# Space-charge-limited hole current in a punched-through p⁺ n⁻ p⁺ structure: margin comments

**The statement under comment.** A lightly doped n⁻ layer lies between two p⁺ regions, and holes cross it from the source side at $x=0$ to the drain side at $x=L$. When the injected holes far outnumber the donors and the field vanishes at the source, the current density is

$$J=\frac{9}{8}\,\frac{\varepsilon\mu V^2}{L^3}\quad\text{(constant mobility)},\qquad J=\frac{2\varepsilon v_s V}{L^2}\quad\text{(saturated velocity)}.$$

The first form is the Mott–Gurney law. Here $\varepsilon$ is the permittivity of the layer, $\mu$ the hole mobility, $v_s$ the saturated hole velocity and $V$ the potential drop across $L$. The comments below supply the premises and the steps.

## Comment 1, on the premises and the signs

The following premises are used throughout.

- All quantities depend on $x$ alone, so the field lines run from source to drain and none end on a gate.
- The state is steady, and holes neither recombine nor are generated in the layer. Hence $J$ is the same at every $x$.
- The layer is punched through: it holds no electrons, and its donors, of uniform density $N$, are all ionised.
- The plane $x=0$ is the place where the electrostatic potential $\psi$ has its maximum, and $L$ is the distance from there to the p⁺ drain.
- Holes move by drift, $J=qpv(E)$, with $q>0$ the elementary charge and $p$ the hole density. Comment 4 examines this premise.

Let $U(x)=\psi(0)-\psi(x)$ be the drop from the source plane. Then $E=-d\psi/dx=dU/dx$, with $U(0)=0$ and $U(L)=V$. With the drain negative, $E$, $J$ and $V$ are all positive. Poisson's equation reads

$$\varepsilon\frac{dE}{dx}=q\,(p+N).$$

The plus sign before $N$ matters. Ionised donors and holes both carry positive charge, so the donors of an n⁻ layer do not neutralise the injected holes but add to their space charge. The two laws follow from dropping $N$ against $p$; Comment 8 restores it.

## Comment 2, on the constant-mobility integral

Put $v=\mu E$ and drop $N$. Then $p=J/(q\mu E)$, and Poisson's equation becomes

$$\varepsilon\mu E\frac{dE}{dx}=J,\qquad\text{or}\qquad \frac{d(E^2)}{dx}=\frac{2J}{\varepsilon\mu}.$$

The right side is constant. With $E(0)=0$, integration gives

$$E(x)=\sqrt{\frac{2Jx}{\varepsilon\mu}},\qquad U(x)=\int_0^x E\,dx'=\frac{2}{3}\,xE(x).$$

At the drain, $V=\frac{2}{3}LE(L)$. Squaring gives

$$V^2=\frac{4}{9}L^2\,\frac{2JL}{\varepsilon\mu}=\frac{8JL^3}{9\varepsilon\mu},$$

which is the Mott–Gurney law when solved for $J$.

The hole density varies as $x^{-1/2}$ and diverges at the source plane. The divergence is integrable: by Gauss's law the total hole charge per area is $q\int_0^L p\,dx=\varepsilon E(L)$, which is finite.

## Comment 3, on "zero field at the source"

The condition has two separate meanings.

*Where it comes from.* The potential is highest at $x=0$ by the choice of origin, and at a smooth interior maximum $d\psi/dx=0$. So $E(0)=0$ holds at the top of the hole barrier. It follows that $V$ is the drop from the barrier top to the drain, and that it equals the terminal voltage under the further premise that the potential difference between the source terminal and the barrier top does not change with bias and is taken out of the count.

*What it selects.* Suppose that the field at $x=0$ had some value $E_0>0$. With $k=J/(\varepsilon\mu)$, the field is $E=\sqrt{E_0^2+2kx}$, and

$$V=\int_0^L\sqrt{E_0^2+2kx}\;dx=\frac{(E_0^2+2kL)^{3/2}-E_0^3}{3k}.$$

Its derivative at fixed $k$ is

$$\frac{\partial V}{\partial E_0}=\frac{E_0\,[E(L)-E_0]}{k}>0 .$$

Also $\partial V/\partial k>0$, since the integrand grows with $k$ at every $x>0$. To hold $V$ fixed while $E_0$ rises, $k$ must therefore fall. Among the drift solutions with $E_0\ge 0$ at a given $V$, the one with $E_0=0$ carries the largest current. This is the sense in which space charge limits the current.

## Comment 4, on the missing diffusion current

At $x=0$ the drift current $q\mu pE$ of any finite hole density is zero, so a finite density there needs diffusion to carry $J$. The drift solution evades this by letting $p$ diverge. Its own profile shows where that is consistent.

Take the Einstein relation $D=\mu k_BT/q$, valid for a non-degenerate hole gas at temperature $T$. Since $p\propto x^{-1/2}$, $dp/dx=-p/(2x)$, and the diffusion current $-qD\,dp/dx$ points along $+x$. Its ratio to the drift current is

$$\frac{J_{\rm diff}}{J_{\rm drift}}=\frac{k_BT}{q}\,\frac{1}{2xE}=\frac{k_BT}{3q\,U(x)},$$

where the last step uses $xE=\frac{3}{2}U$. The neglect of diffusion is thus self-consistent where the local drop satisfies $U\gg k_BT/(3q)$. At the drain this demands $V\gg k_BT/(3q)$.

## Comment 5, on the saturated-velocity integral

Put $v=v_s$ at every $x$ and again drop $N$. Now $p=J/(qv_s)$ is uniform, and

$$\frac{dE}{dx}=\frac{J}{\varepsilon v_s},\qquad E=\frac{Jx}{\varepsilon v_s},\qquad V=\frac{JL^2}{2\varepsilon v_s}.$$

Solving for $J$ gives the second law. A uniform density has no gradient, so its diffusion current vanishes.

One tension remains. The condition $E(0)=0$ is imposed together with $v=v_s$ at $x=0$, whereas a velocity that starts as $\mu E$ is zero where the field is zero. Comment 7 resolves this.

## Comment 6, on the factors 9/8 and 2

Both factors follow from one relation, charge per area divided by transit time: $J=Q/\tau$, with $Q=q\int_0^Lp\,dx=\varepsilon E(L)$ and $\tau=\int_0^L dx/v$. The relation holds because $qp=J/v$ at each $x$.

| | $Q$ | $\tau$ | $Q/\tau$ |
|---|---|---|---|
| constant mobility | $\dfrac{3\varepsilon V}{2L}$ | $\dfrac{4L^2}{3\mu V}$ | $\dfrac{9\varepsilon\mu V^2}{8L^3}$ |
| saturated velocity | $\dfrac{2\varepsilon V}{L}$ | $\dfrac{L}{v_s}$ | $\dfrac{2\varepsilon v_sV}{L^2}$ |

In the first row, $\tau=\int_0^L dx/(\mu E)=2L/[\mu E(L)]$, and $V=\frac{2}{3}LE(L)$ gives the entry. In the second row, $V=\frac{1}{2}LE(L)$. Integrating $V=\int_0^LE\,dx$ by parts gives $V=\frac{q}{\varepsilon}\int_0^L(L-x)\,p\,dx$, so a charge contributes less to $V$ the nearer it lies to the drain. A plate capacitor of the same thickness, with its positive charge all at $x=0$, would hold $\varepsilon V/L$; the injected charge is larger because it is spread through the layer.

## Comment 7, on joining the two laws

Let the velocity follow a two-piece model: $v=\mu E$ up to the field $E_s=v_s/\mu$, and $v=v_s$ above it. Scaled variables shorten the algebra:

$$s=\frac{x}{L},\quad e=\frac{E}{E_s},\quad u=\frac{V}{E_sL},\quad j=\frac{JL}{\varepsilon v_sE_s}.$$

Without donors, Poisson's equation becomes $de/ds=j/\min(e,1)$ with $e(0)=0$.

*First stretch.* Here $e=\sqrt{2js}$, which reaches 1 at $s_1=1/(2j)$. If $j\le\frac12$, this point is not inside the layer and the Mott–Gurney law holds throughout. In scaled form that law is $j=\frac98u^2$, so its range is $u\le\frac23$.

*Second stretch.* For $j>\frac12$ and $s>s_1$, the field is $e=1+j(s-s_1)=\frac12+js$.

The voltage is the sum of both integrals:

$$u=\frac{1}{3j}+\frac12\left(1-\frac{1}{2j}\right)+\frac{j}{2}\left(1-\frac{1}{4j^2}\right)=\frac{j}{2}+\frac12-\frac{1}{24j}.$$

Multiplying by $2j$ gives $j^2-(2u-1)j-\frac1{12}=0$. The product of the roots is negative, so one root is positive:

$$j=\frac12\left[(2u-1)+\sqrt{(2u-1)^2+\tfrac13}\,\right],\qquad u\ge\tfrac23 .$$

At $u=\frac23$ this gives $j=\frac12$, the value of the Mott–Gurney law there. For $u\to\infty$ the ratio $j/(2u)$ tends to 1, and $j=2u$ is the saturated-velocity law in scaled form. The two laws are therefore the low-voltage range and the high-voltage limit of one model. The tension of Comment 5 is confined to the stretch $x<L/(2j)$, whose share of the layer tends to zero in that limit.

The plot below shows the scaled current density $j$ against the scaled voltage $u$ for the two-piece velocity without donors, together with the two laws. The two-piece curve coincides with the Mott–Gurney law up to $u=\frac23$, then falls below it and approaches the saturated-velocity law from below.

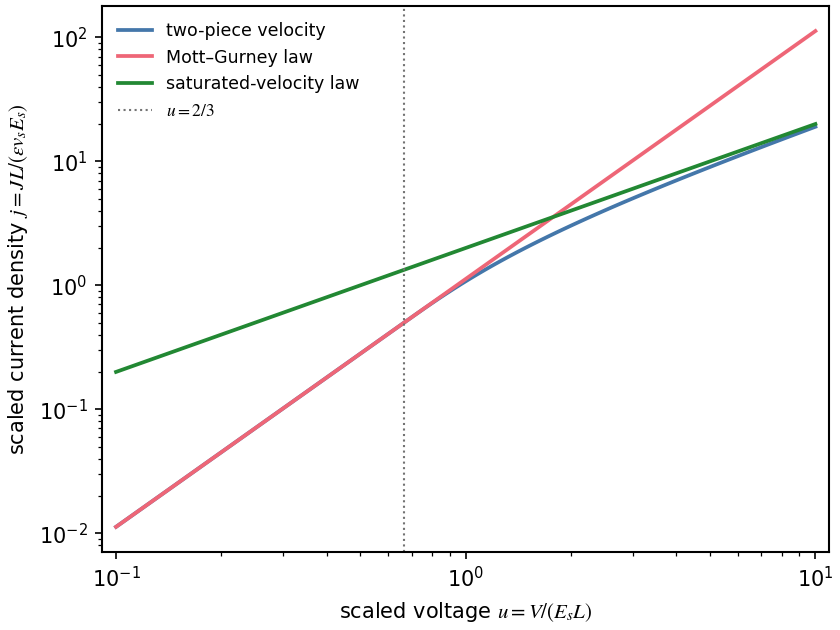

## Comment 8, on "injected carriers exceed the doping"

The condition can be read as a voltage. With no holes at all and $E(0)=0$, the donors alone give $E=qNx/\varepsilon$ and the punch-through voltage

$$V_{pt}=\frac{qNL^2}{2\varepsilon}.$$

In the constant-mobility solution the hole density is lowest at the drain, where $p(L)=J/[q\mu E(L)]=3\varepsilon V/(4qL^2)$. In the saturated one it is $2\varepsilon V/(qL^2)$ everywhere. Hence

$$\frac{p(L)}{N}=\frac38\,\frac{V}{V_{pt}}\quad\text{and}\quad\frac pN=\frac{V}{V_{pt}},$$

respectively. In both cases $p\gg N$ throughout the layer means $V\gg V_{pt}$, up to the factor 3/8.

If $v=v_s$ everywhere, donors are restored in one line: $dE/dx=qN/\varepsilon+J/(\varepsilon v_s)$ integrates to

$$J=\frac{2\varepsilon v_s\,(V-V_{pt})}{L^2}.$$

For the two-piece velocity, define $\delta=qNL/(\varepsilon E_s)=2V_{pt}/(E_sL)$. Then

$$\frac{de}{ds}=\frac{j}{\min(e,1)}+\delta .$$

In the first stretch put $w=\delta e/j$, so that $ds=(j/\delta^2)\,w\,dw/(1+w)$. Integrating $ds$ and $e\,ds$ from the source up to $e=1$, where $w=w_1=\delta/j$, gives the end point and the drop up to it:

$$s_1=\frac{j}{\delta^2}\left[w_1-\ln(1+w_1)\right],\qquad u_1=\frac{j^2}{\delta^3}\left[\frac{w_1^2}{2}-w_1+\ln(1+w_1)\right].$$

Beyond $s_1$ the slope is the constant $j+\delta$, and for $s_1\le1$

$$u=u_1+(1-s_1)+\frac{j+\delta}{2}(1-s_1)^2 .$$

This fixes $j$ for a given $u$. The direction of the change follows without solving. At given $j$, the term $\delta$ raises the slope, hence the field at every $s>0$, hence $u$. Since $u$ also rises with $j$, keeping $u$ fixed requires a smaller $j$. Donors lower the hole current.

## Comment 9, a germanium layer in numbers

Take a Ge layer with the static dielectric constant 16.2 at 300 K (compiled value, Ioffe Institute), a length of 1000 nm and a drop of 1 V. The hole mobility of 2000 cm²/(V s), the saturated velocity of 6 × 10⁶ cm/s and the donor density of 10¹⁴ cm⁻³ are assumed parameters, so the currents below belong to this model.

The saturation field is $E_s=$ 3000 V/cm, and $E_sL=$ 0.300 V. Hence $u=$ 3.33, which lies above 2/3, and the joined formula applies with $j=$ 5.68. The punch-through voltage is 0.0558 V.

| Expression | $J$ in A/cm² |
|---|---|
| Mott–Gurney law, applied beyond its range | 3230 |
| saturated-velocity law | 1720 |
| two-piece velocity, no donors | 1470 |
| two-piece velocity, with donors | 1380 |

The Mott–Gurney law gives the largest value because it lets the holes exceed $v_s$. The saturated-velocity law lies above the two-piece result because it gives the holes the velocity $v_s$ from the source plane onward, while in the donor-free two-piece model they reach it after 88.0 nm. At that point the diffusion ratio of Comment 4 is 0.49, so drift is the larger term there, though diffusion is not small against it.

With donors included, the hole density in the saturated stretch is $J/(qv_s)=$ 1.43 × 10¹⁵ cm⁻³, or 14.3 times the donor density. The donors lower the current of the two-piece model by 6.2 percent, to 1380 A/cm².